# What a constant energy relaxation time does to a velocity–field curve

Electrons in a channel gain energy from the field and pass it on to the lattice. If their mobility falls with the excess energy $u$ as $\mu_0/(1+u/u_0)$ and the energy relaxation time is constant, a balance of these two powers gives a closed velocity–field curve with a saturation velocity. This guide examines one premise of that curve: the energy relaxation time is the same at every electron energy. At each **Predict**, stop and write down your answer before reading on.

## 1. The premises

The field is uniform and the state is steady. $F$ and $v$ denote the magnitudes of field and drift velocity, and $q>0$ is the elementary charge. The excess energy $u$ is the mean energy of an electron minus its mean energy in equilibrium with the lattice. Three statements define the model.

1. The mobility depends on the excess energy alone:
$$\mu(u)=\frac{\mu_0}{1+u/u_0},\qquad v=\mu(u)F .$$
2. The field supplies the power $qFv$ to each electron, and the lattice removes $u/\tau$.
3. The relaxation time $\tau$ has the constant value $\tau_0$.

Premise 3 is the one to be dropped later. The other two stay in force throughout.

**Predict.** Which equation fixes $u$ at a given field?

In the steady state the two powers are equal, so
$$\frac{q\mu_0F^2}{1+u/u_0}=\frac{u}{\tau}.$$

Use the dimensionless energy and field
$$w=\frac{u}{u_0},\qquad x=\frac{F}{F_c},\qquad F_c^2=\frac{u_0}{q\mu_0\tau_0}.$$
Multiplying the balance by $\tau(1+w)/u_0$ gives
$$w(1+w)=x^2\,\frac{\tau}{\tau_0}.\tag{1}$$

## 2. The closed curve

With $\tau=\tau_0$, equation (1) is a quadratic whose coefficients do not contain the energy. Call its positive root $w_0$:
$$w_0=\frac{S-1}{2},\qquad S=\sqrt{1+4x^2}.$$
Therefore $1+w_0=(1+S)/2$, and the velocity is
$$v_0=\frac{2\mu_0F}{1+\sqrt{1+4(F/F_c)^2}}.\tag{2}$$

**Predict.** What happens to (2) when $F$ is much larger than $F_c$?

The root tends to $2F/F_c$, the factor $F$ cancels, and the velocity tends to
$$v_s=\mu_0F_c=\sqrt{\frac{\mu_0u_0}{q\tau_0}}.$$

The approach to this limit is from below. To see this, eliminate $x$ with $x^2=w_0(1+w_0)$:
$$\frac{v_0}{v_s}=\frac{x}{1+w_0}=\sqrt{\frac{w_0}{1+w_0}}.$$
The right side rises with $w_0$ and stays below 1. Since $w_0$ rises with the field, so does the velocity.

## 3. Where the constant time enters

Premise 3 enters at one step, the replacement of $\tau/\tau_0$ by 1 in equation (1). The velocity formula $v=\mu(u)F$ does not contain $\tau$. A changed relaxation time therefore acts on the velocity through the electron energy.

**Predict.** Suppose $\tau$ is raised by one percent at a fixed field. Does $v$ fall by one percent, by more, or by less?

Differentiate (1) at constant $x$:
$$(1+2w)\,dw=w(1+w)\,d\ln\tau .$$
At constant field, $v\propto 1/(1+w)$, so $d\ln v=-dw/(1+w)$. Combining the two gives
$$\left(\frac{\partial\ln v}{\partial\ln\tau}\right)_F=-\frac{w}{1+2w}.\tag{3}$$

The magnitude of this sensitivity lies between 0 and $1/2$, so the velocity falls by less than half a percent. At small $w$ the electrons are close to equilibrium and the mobility is close to $\mu_0$, whatever $\tau$ is. At large $w$ the sensitivity tends to $-1/2$, in agreement with $v_s\propto\tau_0^{-1/2}$.

Since the magnitude of the sensitivity stays below $1/2$, a bounded change of $\ln\tau$ at fixed field changes $\ln v$ by a bounded amount. The next section takes a change that grows with energy.

## 4. The first correction

Let $\tau$ be a smooth function of $u$ with $\tau(0)=\tau_0$. Its expansion to first order in the energy is
$$\tau(u)=\tau_0\left(1+\lambda\frac{u}{u_0}\right),\qquad
\lambda=\frac{u_0}{\tau_0}\left.\frac{d\tau}{du}\right|_{u=0}.\tag{4}$$
The number $\lambda$ is the fractional change of the relaxation time per energy $u_0$, taken at the origin. A positive $\lambda$ means that hotter electrons relax more slowly. From here on, (4) is taken as the model's relaxation law at all energies considered.

**Predict.** At which energy must the change of $\tau$ be evaluated if the velocity is wanted to first order in $\lambda$?

The change is already proportional to $\lambda$. Its energy can therefore be taken from the uncorrected solution, and the error is of order $\lambda^2$. Thus $\delta\ln\tau=\lambda w_0$, and (3) gives
$$\frac{\delta v}{v_0}=-\lambda\,\frac{w_0^2}{1+2w_0}.$$
Now insert $w_0=(S-1)/2$ and $1+2w_0=S$. The corrected curve is
$$v=\frac{2\mu_0F}{1+S}\left[1-\lambda\,\frac{(S-1)^2}{4S}\right]+O(\lambda^2),\qquad S=\sqrt{1+4(F/F_c)^2}.\tag{5}$$
The remainder is of order $\lambda^2$ at a fixed field.

### The low-field end

**Predict.** The uncorrected curve departs from Ohm's law by a term in $x^2$. Does $\lambda$ change that term?

Insert $\tau/\tau_0=1+\lambda w$ into (1) and solve by powers of $x$. The result is $w=x^2+(\lambda-1)x^4+O(x^6)$, which gives
$$\frac{v}{\mu_0F}=1-x^2+(2-\lambda)x^4+O(x^6).$$
The $x^2$ term is untouched. The energy must first rise before $\tau$ can change, and this costs a further factor $x^2$. The first departure from Ohm's law therefore contains $\tau_0$ but no information on $\lambda$.

### The high-field end

For large $x$, $S$ approaches $2x$, and the relative correction in (5) behaves as
$$\frac{\delta v}{v_0}\simeq-\frac{\lambda x}{2}.$$
This grows without limit. However small a positive $\lambda$ is, there are fields at which the first-order term is not small. The saturation in Section 2 must be checked without the expansion in $\lambda$.

## 5. Does the velocity still saturate?

Keep the linear law (4) with $\lambda>0$ and solve (1) in full:
$$w^2+(1-\lambda x^2)w-x^2=0,$$
$$w=\frac{\lambda x^2-1+\sqrt{(1-\lambda x^2)^2+4x^2}}{2}.\tag{6}$$
The product of the two roots is $-x^2$, so one root is positive, and (6) is that root.

**Predict.** The lattice removes the power $u/\tau(u)$. What is its largest possible value under the linear law?

The power is
$$\frac{u}{\tau(u)}=\frac{u_0}{\tau_0}\,\frac{w}{1+\lambda w},$$
which rises with $w$ towards the ceiling $u_0/(\lambda\tau_0)$. The supplied power $qFv$ must equal it and has the same ceiling. At high field the velocity therefore falls as $1/F$:
$$v\simeq\frac{u_0}{\lambda q\tau_0F}=\frac{v_s}{\lambda x}.$$
With $\lambda=0$ the ceiling is absent, and the velocity can hold its value while the supplied power grows.

The curve rises at low field and falls at high field, so it has a maximum. To find it, use (1) to write the velocity in terms of energy:
$$\left(\frac{v}{v_s}\right)^2=\frac{x^2}{(1+w)^2}=\frac{w}{(1+w)(1+\lambda w)}
=\frac{1}{1+\lambda+\lambda w+1/w}.$$

**Predict.** Which $w$ makes the last denominator smallest?

The sum $\lambda w+1/w$ has its minimum $2\sqrt\lambda$ at $w=1/\sqrt\lambda$. The denominator is then $(1+\sqrt\lambda)^2$. Putting this $w$ into (1) gives $x^2=1/\lambda$. The maximum is therefore
$$v_p=\frac{v_s}{1+\sqrt\lambda}\quad\text{at}\quad F_p=\frac{F_c}{\sqrt\lambda}.\tag{7}$$

The highest velocity is reduced by the fraction $\sqrt\lambda/(1+\sqrt\lambda)$, which starts as $\sqrt\lambda$ and not as $\lambda$. This does not contradict (5). Equation (5) holds at a fixed field as $\lambda$ tends to zero, whereas the field of the maximum moves outwards as $\lambda$ shrinks.

The two limits do not commute. Letting $\lambda\to0$ first and $F\to\infty$ second gives $v_s$. At fixed $\lambda>0$, letting $F\to\infty$ gives zero.

## 6. The size of the correction in an AlGaN/GaN channel

Take a channel with $\mu_0=$ 1800 cm²/(V s) at a lattice temperature of 300 K. The model also needs three assumed parameters: $u_0=$ 50 meV, $\tau_0=$ 0.2 ps and $\lambda=$ 0.1. The velocities below belong to this model channel and are not material constants of GaN.

The scales are

- $F_c=$ 11.8 kV/cm,
- $v_s=\mu_0F_c=$ 212 km/s.

**Predict.** At 20 kV/cm, is the loss of velocity larger or smaller than $\lambda$ itself?

First find the energy. Here $x=$ 1.70 and $w_0=$ 1.27. The relaxation time changes by the fraction $\lambda w_0=$ 0.127, and the sensitivity (3) is −0.359. Their product is a velocity change of −4.55 percent, smaller in magnitude than $\lambda$.

The table repeats this for four fields. Column $v_0$ uses the constant time, and column $v$ uses the full root (6). The last two columns give the relative velocity change from the first-order formula (5) and from the full root.

| $F$ (kV/cm) | $w_0$ | $v_0$ (km/s) | $v$ (km/s) | First order (%) | Full (%) |
|---|---|---|---|---|---|
| 5 | 0.156 | 77.9 | 77.7 | −0.185 | −0.187 |
| 20 | 1.27 | 159 | 151 | −4.55 | −4.58 |
| 50 | 3.77 | 189 | 159 | −16.7 | −15.7 |
| 100 | 8 | 200 | 137 | −37.6 | −31.5 |

At 100 kV/cm the first-order term overstates the loss. It reaches minus one hundred percent when $\lambda w_0^2=1+2w_0$, that is, at
$$w_0=\frac{1+\sqrt{1+\lambda}}{\lambda}.$$
In this channel the corresponding field is 247 kV/cm. Beyond it, the truncated formula (5) gives a negative velocity, while the full solution remains positive.

**Predict.** Between which two rows of the table does the full curve have its maximum?

Equation (7) puts it at 37.3 kV/cm, between the second and third rows. The peak velocity is 161 km/s, which is 24.0 percent below the saturation velocity of the constant-time curve. From the third row to the fourth, $v_0$ rises and $v$ falls. The assumption thus affects the sign of the slope as well as the size of the velocity.

With a constant relaxation time the velocity keeps rising towards $v_s$, whereas the full solution of the linear law passes through its maximum at $F_p$ and then falls. The first-order curve stays close to the full one at low field, but drops well below it at high field and reaches zero at 247 kV/cm. The curves show the drift velocity against the field for the model channel, with $\mu_0=$ 1800 cm²/(V s), $u_0=$ 50 meV and $\tau_0=$ 0.2 ps held fixed, and $\lambda=$ 0.1 in the two curves for the linear law.

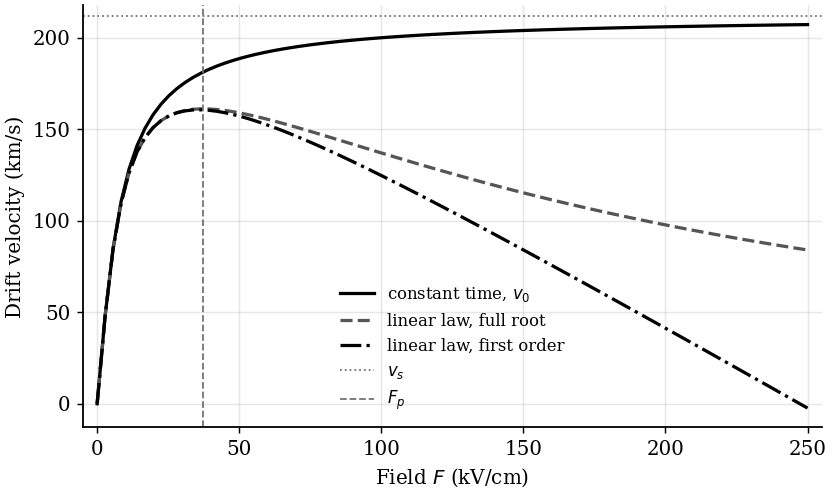

## 7. Can a refitted constant hide the correction?

Suppose the linear law (4) is true in the model, but a constant time $\tau_m$ is chosen so that the closed curve gives the right velocity at one field $F_m$.

**Predict.** Which value must $\tau_m$ have?

At that field, equal velocities mean equal energies, and equal energies require equal relaxation times. Hence $\tau_m=\tau_0(1+\lambda w_m)$, where $w_m$ is the full solution (6) at $F_m$.

At another field the true time differs from $\tau_m$ by the fraction $\lambda(w_0-w_{0m})$ to first order, where $w_{0m}$ is the uncorrected energy at $F_m$. The sensitivity (3) then gives the remaining relative difference between the true and the refitted velocity:
$$\frac{v-v_m}{v_m}=-\lambda\,\frac{w_0\,(w_0-w_{0m})}{1+2w_0}+O(\lambda^2).\tag{8}$$
For $\lambda>0$ the refitted curve is too low below the matching field and too high above it. The refit removes the error at one point and leaves a change of shape.

Match the model channel at 20 kV/cm. The refitted time is 0.228 ps. At 50 kV/cm, equation (8) gives a difference of −11.0 percent, and the full solutions give −10.7 percent.

## 8. Check yourself

**Problem 1.** How large may a positive $\lambda$ be if the first-order velocity change at 50 kV/cm is to stay within 5 percent? Keep $\mu_0$, $u_0$ and $\tau_0$ as above.

*Solution.* Set the magnitude of the correction equal to the tolerance $\eta$ and solve for $\lambda$:
$$\lambda_{\max}=\eta\,\frac{1+2w_0}{w_0^2}.$$
With $w_0=$ 3.77 this is 0.0300. The assumed slope exceeds this limit.

**Problem 2.** Let the relaxation time rise from $\tau_0$ to a finite plateau $\tau_\infty$ instead of growing linearly. Does the velocity saturate?

*Solution.* As the field grows, (1) requires $w\to\infty$, because $\tau$ stays between two positive bounds. Then $\tau\to\tau_\infty$ and $w\simeq x\sqrt{\tau_\infty/\tau_0}$. The velocity tends to
$$v=\frac{v_sx}{1+w}\to v_s\sqrt{\frac{\tau_0}{\tau_\infty}}.$$
It saturates at a lower value. Under premises 1 and 2, a finite positive high-energy limit of $\tau$ is thus sufficient for saturation. A constant $\tau$ is one case of this, and its closed curve (2) uses the same value of $\tau$ at low and high energy.